\section{Best pad sizes for a given pitch and isolation gap}

Two bonded layers carry round pads on the same square lattice. The pads of one layer are small, and those of the facing layer are larger, so that a small pad can be displaced and still land with its whole face on metal. Enlarging the facing pad gives more room for landing but brings it closer to its neighbours. This section finds the facing diameter that permits the largest offset.

\subsection{Premises and conventions}

The lattice has pitch $p$. The large pads have diameter $d_1$ and are centred at
\begin{equation}
\mathbf R_{mn}=p\,(m,n),\qquad m,n\ \text{integers}.
\label{eq:lattice}
\end{equation}
The small pads have diameter $d_2$. Each small pad has one large pad as its partner, and its centre is displaced from the partner's centre by the in-plane vector $\mathbf s$, of length $s=|\mathbf s|$. At first $\mathbf s$ is the same for all pads. A partner pair forms one net, and different pairs belong to different nets.

The following premises are used.
\begin{enumerate}
\item The pads are circular cylinders with vertical walls. Their faces lie in a common bond plane, one layer below it and the other above it.
\item \emph{Full landing}: the face of each small pad lies entirely within the face of its partner.
\item \emph{Isolation}: the shortest distance between conductors of different nets is at least $g>0$, whether they lie in the same layer or in facing layers.
\item The pitch, the gap and the small diameter are given, with $0<d_2<p-g$. The diameter $d_1$ is free.
\end{enumerate}

By the first premise, shortest distances between pads can be measured in the bond plane. Two pads in the same layer have vertical walls, so their separation is lateral. Two pads in facing layers both reach the bond plane, so a vertical separation between two of their points can be removed without changing the lateral one.

\subsection{The condition for full landing}

Put the origin at the centre of a large pad. A point of the partner's face can be written as $\mathbf s+\mathbf u$ with $|\mathbf u|\le d_2/2$. The triangle inequality gives
\begin{equation}
|\mathbf s+\mathbf u|\le s+\frac{d_2}{2}.
\label{eq:farthest}
\end{equation}
Equality is reached by the edge point for which $\mathbf u$ points along $\mathbf s$; if $s=0$, every edge point reaches it. The right-hand side is therefore the distance of the farthest point of the small pad from the origin. The small face lies within the large one if and only if this distance does not exceed $d_1/2$:
\begin{equation}
s\le \frac{d_1-d_2}{2}.
\label{eq:landing}
\end{equation}
This bound is independent of the direction of the offset, and it grows with $d_1$ at the rate $1/2$.

\subsection{The conditions for isolation}

Consider two discs with radii $a$ and $b$ whose centres are a distance $D$ apart. If they do not overlap, the shortest segment between them lies on the line of centres and has length $D-a-b$. If they overlap, their distance is zero and $D-a-b$ is negative. Because $g>0$, the requirement of a distance of at least $g$ is in both cases equivalent to $D-a-b\ge g$.

Neighbouring large pads have centres a distance $p$ apart, and no two different lattice points are closer. Their isolation requires
\begin{equation}
p-d_1\ge g,\qquad\text{or}\qquad d_1\le p-g.
\label{eq:samelayer}
\end{equation}
For small pads the corresponding condition is $p-d_2\ge g$, which the fourth premise satisfies.

There remains the distance from a small pad to a large pad that is not its partner. With the partner at the origin and the other large pad at $\mathbf R\ne 0$, the condition is
\begin{equation}
|\mathbf R-\mathbf s|-\frac{d_1+d_2}{2}\ge g .
\label{eq:cross}
\end{equation}
Full landing and the same-layer condition \eqref{eq:samelayer} together imply this inequality. Indeed, full landing places the small face inside its partner's face. Every point of the partner's face is at least $p-d_1\ge g$ from every point of another large pad. The same therefore holds for every point of the small face.

\subsection{The best facing diameter}

Let an offset $\mathbf s$ and a diameter $d_1$ satisfy all the requirements. The landing condition \eqref{eq:landing}, followed by the same-layer condition \eqref{eq:samelayer}, gives
\begin{equation}
s\le\frac{d_1-d_2}{2}\le\frac{p-g-d_2}{2}.
\label{eq:upper}
\end{equation}
No choice of $d_1$ can therefore permit an offset longer than the last expression.

The bound is reached. Choose
\begin{equation}
\boxed{\,d_1^{*}=p-g\,}
\label{eq:best}
\end{equation}
and let $\mathbf s$ have any direction and any length up to
\begin{equation}
\boxed{\,s^{*}=\frac{p-g-d_2}{2}\,}.
\label{eq:smax}
\end{equation}
Then \eqref{eq:landing} holds, because its right-hand side equals $s^{*}$. Condition \eqref{eq:samelayer} holds with equality, and the small pads are isolated from each other by premise. The remaining condition \eqref{eq:cross} follows from these, as shown above.

The optimum is unique. A diameter below $p-g$ makes the right-hand side of \eqref{eq:landing} smaller than $s^{*}$, while a diameter above $p-g$ violates \eqref{eq:samelayer}. The best facing diameter does not depend on $d_2$; the small diameter enters through the permitted offset.

\subsection{The gap across the interface}

The distance from a small pad to the nearest foreign large pad can be calculated directly. By the symmetry of the lattice it suffices to take
\begin{equation}
\mathbf s=s(\cos\theta,\sin\theta),\qquad 0\le\theta\le\frac{\pi}{4},\qquad 0\le s\le s^{*}.
\end{equation}
From \eqref{eq:smax}, $s^{*}<p/2$. For a lattice vector $p(m,n)$,
\begin{equation}
|\mathbf R_{mn}-\mathbf s|^2=s^2+\left(p^2m^2-2pm\,s_x\right)+\left(p^2n^2-2pn\,s_y\right).
\label{eq:separate}
\end{equation}
Each bracket vanishes when its integer is zero. For a nonzero integer the first bracket is smallest at $m=1$: it increases from one positive integer to the next because
\begin{equation}
p^2(2m+1)-2ps_x>0,
\end{equation}
and changing the sign of a positive $m$ increases the bracket or leaves it unchanged. Its value at $m=1$ is $p(p-2s_x)>0$. In the same way, the smallest value of the second bracket for nonzero $n$ is $p(p-2s_y)$. Since $s_y\le s_x$, the smallest sum with $(m,n)\ne(0,0)$ occurs at $(1,0)$. The gap to the nearest foreign large pad is thus
\begin{equation}
G(s,\theta)=\sqrt{p^2+s^2-2ps\cos\theta}-\frac{d_1+d_2}{2}.
\label{eq:gapangle}
\end{equation}

For $s>0$ this gap increases with $\theta$ in the stated interval, because $\cos\theta$ decreases. Its smallest value occurs for an offset along a lattice axis:
\begin{equation}
G(s,0)=p-s-\frac{d_1+d_2}{2}.
\label{eq:gapaxis}
\end{equation}
Inserting \eqref{eq:best} and \eqref{eq:smax} yields
\begin{equation}
G(s^{*},0)=p-\frac{p-g-d_2}{2}-\frac{p-g+d_2}{2}=g.
\label{eq:gapcheck}
\end{equation}
At the largest offset along an axis, the edge of the small pad touches the edge of its partner from within, and the gap to the next large pad equals the required minimum.

\subsection{The balance between landing and isolation}

The same diameter follows from a second form of the problem. Drop the same-layer condition \eqref{eq:samelayer}, keep full landing and the cross-interface condition \eqref{eq:cross}, and require that they hold for every offset direction. Let $r(d_1)$ be the largest radius such that all offsets with $s\le r$ satisfy both.

For all such offsets and all $\mathbf R\ne0$,
\begin{equation}
|\mathbf R-\mathbf s|\ge|\mathbf R|-s\ge p-r.
\label{eq:reverse}
\end{equation}
Hence $p-r-(d_1+d_2)/2\ge g$ is sufficient for isolation. It is also necessary. A radius $r\ge p$ would include the offset $\mathbf s=(p,0)$, which puts the small pad on the centre of a foreign pad. For $r<p$, the offset $\mathbf s=(r,0)$ gives equality in \eqref{eq:reverse} with $\mathbf R=(p,0)$. Together with the landing condition this gives
\begin{equation}
r(d_1)=\min\left\{\frac{d_1-d_2}{2},\;p-g-\frac{d_1+d_2}{2}\right\},
\label{eq:tent}
\end{equation}
provided that both entries are nonnegative.

The smaller of two numbers cannot exceed their mean. In the mean of the two entries $d_1$ cancels:
\begin{equation}
r(d_1)\le\frac12\left[\frac{d_1-d_2}{2}+p-g-\frac{d_1+d_2}{2}\right]=\frac{p-g-d_2}{2}.
\label{eq:mean}
\end{equation}
Equality requires equal entries, and therefore $d_1=p-g$. The optimum is again \eqref{eq:best}, with the tolerance \eqref{eq:smax}.

For a departure $\delta=d_1-(p-g)$ from the best diameter, the two entries become $s^{*}+\delta/2$ and $s^{*}-\delta/2$. Consequently
\begin{equation}
r=s^{*}-\frac{|\delta|}{2},\qquad |\delta|\le 2s^{*}.
\label{eq:loss}
\end{equation}
For $\delta<0$ landing sets the limit; for $\delta>0$ isolation across the interface does. If the same-layer condition is restored, the diameters with $\delta>0$ are excluded altogether.

\subsection{Consequences for a placement budget}

\paragraph{A required offset.} Suppose that the pads must tolerate every offset up to a length $b$, with $0\le b<(p-g)/2$. Setting $s^{*}\ge b$ in \eqref{eq:smax} gives
\begin{equation}
d_2\le p-g-2b .
\label{eq:d2budget}
\end{equation}
Full landing makes the contact area equal to the area of the small face. The largest contact area compatible with the budget is
\begin{equation}
A(b)=\frac{\pi}{4}(p-g-2b)^2,\qquad \frac{dA}{db}=-\pi(p-g-2b).
\label{eq:area}
\end{equation}
The magnitude of the derivative is the circumference of the largest permitted small pad.

\paragraph{Errors of the diameters.} Let the large diameters lie anywhere between $D_1-e_1$ and $D_1+e_1$, and the small ones anywhere between $d_2-e_2$ and $d_2+e_2$, with all combinations possible. Two neighbouring large pads may both have the greatest diameter, so isolation requires $D_1+e_1\le p-g$. A smallest large pad may face a largest small pad, so landing requires
\begin{equation}
s\le\frac{(D_1-e_1)-(d_2+e_2)}{2}.
\end{equation}
The right-hand side increases with $D_1$. The best nominal diameter is therefore the largest permitted one, and
\begin{equation}
D_1^{*}=p-g-e_1,\qquad s^{*}_{e}=\frac{p-g-d_2}{2}-e_1-\frac{e_2}{2},
\label{eq:errors}
\end{equation}
provided that $s^{*}_{e}\ge0$. The error of the large diameter counts twice as much as that of the small one: it lowers the nominal diameter and then also reduces the smallest pad that may occur.

\paragraph{Offsets that vary over a die.} Let the large pads keep the lattice \eqref{eq:lattice}, and let the small pads keep their diameter while their offsets depend on the position $\mathbf x$ of the partner. For a translation $\mathbf t$, a relative magnification $\mu$ and a rotation $\omega$, take the linear field
\begin{equation}
\mathbf s(\mathbf x)=\mathbf t+M\mathbf x,\qquad
M=\begin{pmatrix}\mu&-\omega\\ \omega&\mu\end{pmatrix}.
\label{eq:field}
\end{equation}
Multiplication gives $M^{\mathsf T}M=(\mu^2+\omega^2)\,\mathbf 1$, so $|M\mathbf x|=\sqrt{\mu^2+\omega^2}\,|\mathbf x|$. For all pads within a distance $\rho$ of the origin,
\begin{equation}
|\mathbf s(\mathbf x)|\le|\mathbf t|+\rho\sqrt{\mu^2+\omega^2}.
\label{eq:fieldbound}
\end{equation}
It is sufficient that the right-hand side does not exceed $s^{*}$. Each small pad then lies within its partner, and the partners are separated by $g$. The containment argument used for \eqref{eq:cross} applies to each pair of nets separately, so it does not require equal offsets.

\subsection{Numerical illustration}

Take a pitch of 400 nm, a minimum gap of 100 nm and a small pad of diameter 150 nm. Equations \eqref{eq:best} and \eqref{eq:smax} give
\begin{equation}
d_1^{*}=300\ \mathrm{nm},\qquad s^{*}=75\ \mathrm{nm}.
\end{equation}
At this offset along a lattice axis, \eqref{eq:gapaxis} gives a gap of 100 nm to the nearest foreign pad. For an offset of the same length along a diagonal, \eqref{eq:gapangle} with $\theta=\pi/4$ gives 126 nm.

To show the balance, change the facing diameter by 40 nm in either direction. The two entries of \eqref{eq:tent} and the resulting tolerance are as follows, with all lengths in nm.

\begin{center}
\begin{tabular}{cccc}
\hline
$d_1$ & landing bound & cross-interface bound & $r(d_1)$\\
\hline
260 & 55 & 95 & 55\\
300 & 75 & 75 & 75\\
340 & 95 & 55 & 55\\
\hline
\end{tabular}
\end{center}

Either change lowers the tolerance by 20 nm, half the change of the diameter, as \eqref{eq:loss} states. The largest diameter in the table also leaves a gap of 60 nm between neighbouring large pads, which violates the required minimum. The best facing pad is therefore 300 nm wide, and it permits offsets up to 75 nm in every direction.

The peak of the tolerance stays at the same facing diameter for all three small pads, while its height falls as $d_2$ grows. The curves show $r(d_1)$ from \eqref{eq:tent} for a pitch of 400 nm and a minimum gap of 100 nm. Landing sets the limit to the left of the marked diameter and isolation across the interface to the right, where the same-layer condition, if restored, excludes every diameter.

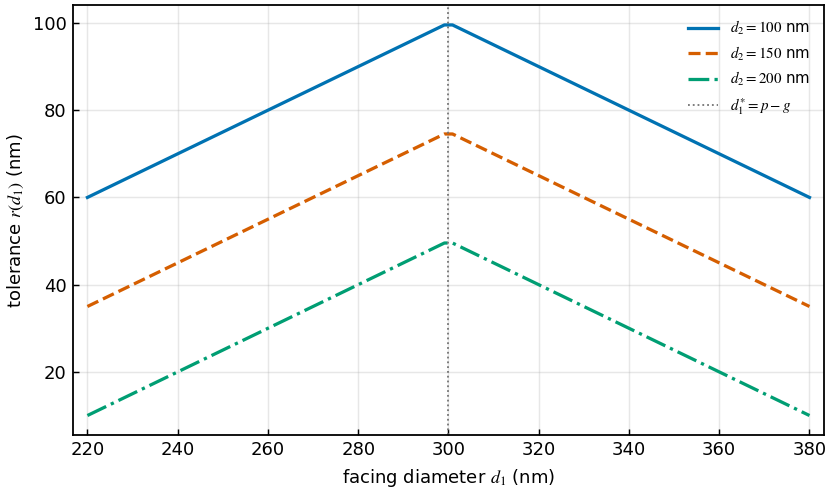

